\section{Carrier suppression by random strong oxygen binders}

For $z=2$ and $x=1/2$, four cations and four oxygen sites on a ring are enough to reproduce the law for independently chosen neighbours,
\begin{equation}
\frac{n(x)}{n(0)}=\left[1-x+x\,e^{-\delta/kT}\right]^{z/3}.
\label{eq:law}
\end{equation}
Here $n$ is the free-electron density, $z$ is the number of cations around each oxygen, and $x$ is the fraction of all cations that bind oxygen strongly. Each such neighbour adds $\delta$ to the formation energy of an oxygen vacancy. Temperature and oxygen pressure are fixed.

\subsection{Model and conventions}

The model oxide stands for zinc tin oxide with added Al. Zn and Sn are treated alike as weak binders, W, and Al is the strong binder, S. The temperature is 723 K. The assumed energy step is $\delta=$ 0.2 eV.

The premises are:
\begin{itemize}
\item Vacancies are doubly ionised, dilute and non-interacting. They are the sole source of free electrons, so neutrality reads $n=2[V]$, with $[V]$ the vacancy density.
\item Replacing W by S changes vacancy energies through $\delta$ and changes nothing else. In particular, it adds no net charge and leaves the conduction band as it was.
\item Electrons are non-degenerate: $n=N_C e^{\mu/kT}$, where $\mu$ is the Fermi level measured from the conduction band edge and $N_C$ is the effective density of states.
\end{itemize}

Let $g_0$ be the free energy to form a vacancy with no S neighbour. Its two electrons are placed at the band edge, and the removed oxygen atom goes to the gas at fixed pressure. With $m_i$ strong neighbours, site $i$ has
\begin{equation}
g_i=g_0+m_i\delta .
\end{equation}
The assumed parameters are $g_0=$ 1.3 eV, $N_C=$ 10¹⁹ cm$^{-3}$ and an oxygen-site density $N_O=$ 5 × 10²² cm$^{-3}$.

\subsection{From one site to the electron density}

A site is either filled, with statistical weight 1, or vacant. Moving the two released electrons from the band edge to the Fermi level costs $2\mu$, so the vacant state has weight $e^{-(g_i+2\mu)/kT}$. For dilute vacancies this weight is small compared with 1, and the probability of a vacancy is
\begin{equation}
p_i=e^{-(g_i+2\mu)/kT}
=\left(\frac{N_C}{n}\right)^2 e^{-g_0/kT}q^{m_i},
\qquad q=e^{-\delta/kT}.
\label{eq:site}
\end{equation}
Let $\langle\ldots\rangle$ denote the average over oxygen sites. Neutrality gives $n=2N_O\langle p_i\rangle$, hence
\begin{equation}
n^3=2N_ON_C^2e^{-g_0/kT}\langle q^{m_i}\rangle .
\label{eq:cube}
\end{equation}
Without strong binders, $\langle q^{m_i}\rangle=1$. Dividing by that case leaves
\begin{equation}
\frac{n(x)}{n(0)}=\langle q^{m_i}\rangle^{1/3}.
\label{eq:average}
\end{equation}
The cube root comes from the two electrons per vacancy: the factor $n^{-2}$ in each $p_i$ joins the factor $n$ on the left of the neutrality condition.

\subsection{The four-site ring}

Place the cations around a ring in the order W, W, S, S, with one oxygen between each adjacent pair. The film consists of many identical rings that share one conduction band. Thus $z=2$ and $x=1/2$. Going once around the ring, the oxygen sites have the neighbour pairs WW, WS, SS and SW. Each ordered pair occurs once, as independent choices with probability $1/2$ require. Therefore
\begin{equation}
\langle q^{m_i}\rangle
=\frac{1+q+q^2+q}{4}
=\left(\frac{1+q}{2}\right)^2,
\end{equation}
and the closed solution is
\begin{equation}
\frac{n_{\rm ring}}{n(0)}=\left(\frac{1+q}{2}\right)^{2/3}.
\label{eq:ring}
\end{equation}

This is the smallest ring that represents independent neighbours for $z=2$ and $0<x<1$. Write $x=a/b$ in lowest terms. A ring with $N$ oxygen sites must contain $Na^2/b^2$ sites of type SS. This number is an integer only if $b^2$ divides $N$. Since $b\geq2$, at least four sites are needed.

\subsection{Numbers}

At 723 K the Boltzmann factor is $q=$ 0.0404. Without strong binders, equation (\ref{eq:cube}) gives $n(0)=$ 2.05 × 10¹⁷ cm$^{-3}$, with $n(0)/N_C=$ 0.0205. The ring gives $n_{\rm ring}=$ 1.33 × 10¹⁷ cm$^{-3}$, so
\begin{center}
$n_{\rm ring}/n(0)=$ 0.647.
\end{center}
The vacancies are distributed as follows.

\begin{center}
\begin{tabular}{lccc}
\hline
Neighbours & $m_i$ & Probability $p_i$ & Share of all vacancies \\
\hline
WW & 0 & 4.91 × 10⁻⁶ & 0.924 \\
WS & 1 & 1.98 × 10⁻⁷ & 0.0373 \\
SS & 2 & 8.00 × 10⁻⁹ & 0.00150 \\
SW & 1 & 1.98 × 10⁻⁷ & 0.0373 \\
\hline
\end{tabular}
\end{center}

Most vacancies sit at the WW site. Its vacancy probability is higher than in the film without strong binders, by the factor $[n(0)/n_{\rm ring}]^2=$ 2.39. The lower electron density makes ionised vacancies easier to form there, which offsets part of the loss at the other three sites.

If $\delta/kT\to\infty$, then $q\to0$ and the WW site alone can supply vacancies. The density ratio tends to $(1/4)^{1/3}=$ 0.630. For this ring, raising $\delta$ cannot push the ratio below that value.

\subsection{Comparison with the general statement}

Now let each oxygen have $z$ distinct cation neighbours, each chosen independently as S with probability $x$. In a large film, the fraction of oxygen sites with $m$ strong neighbours tends to the binomial probability, provided each cation touches a bounded number of oxygen sites. The binomial theorem then gives
\begin{equation}
\langle q^m\rangle=
\sum_{m=0}^{z}\binom{z}{m}x^m(1-x)^{z-m}q^m
=(1-x+xq)^z .
\end{equation}
Inserting this into equation (\ref{eq:average}) yields equation (\ref{eq:law}). Setting $z=2$ and $x=1/2$ recovers equation (\ref{eq:ring}) term by term: the binomial weights $1/4$, $1/2$, $1/4$ are the fractions of ring sites with zero, one and two strong neighbours.

For a larger model film with Al fraction $x=$ 0.1 and an assumed coordination $z=$ 4, the same $\delta$ and temperature give $n(x)/n(0)=$ 0.874.

\subsection{Why the order on the ring matters}

Rearrange the same four cations as W, S, W, S. The composition is still $x=1/2$, but every oxygen now has exactly one strong neighbour. Equation (\ref{eq:average}) becomes
\begin{equation}
\frac{n_{\rm alt}}{n(0)}=q^{1/3}=e^{-\delta/3kT},
\end{equation}
which equals 0.343 here. This is also the result of inserting the mean energy shift $zx\delta=\delta$ at every site. The two rings differ because
\begin{equation}
\frac{1+q}{2}-\sqrt q=\frac{(1-\sqrt q)^2}{2}\geq0 .
\end{equation}
For $\delta\neq0$ the alternating ring therefore has fewer electrons than the W, W, S, S ring. The random law averages Boltzmann factors over sites, not energies. The composition $x$ alone does not ensure its product form; independent neighbours do.

The density ratio $n/n(0)$ is plotted against $\delta$ for the two rings, with $x=1/2$, $z=2$ and the temperature held at 723 K. Both curves start at 1, but the W, W, S, S ring levels off at the limit 0.630 set by its WW site, while the alternating ring keeps losing electrons as $\delta$ grows.

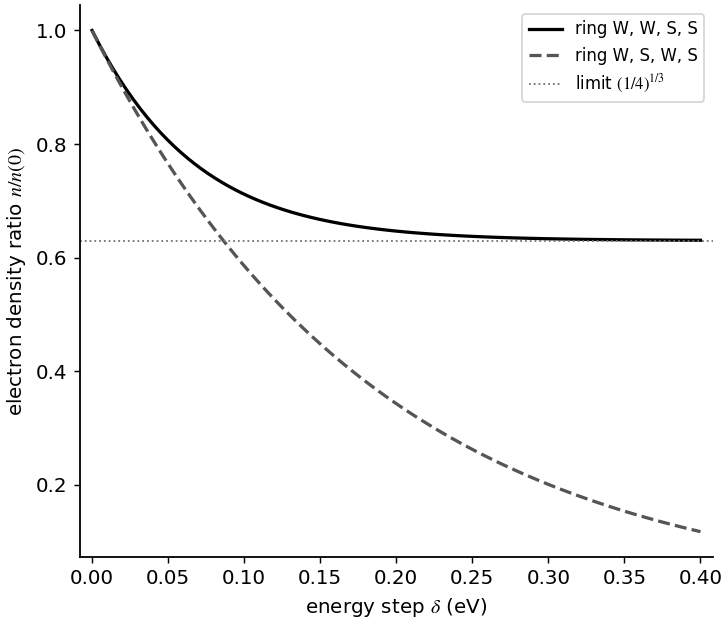

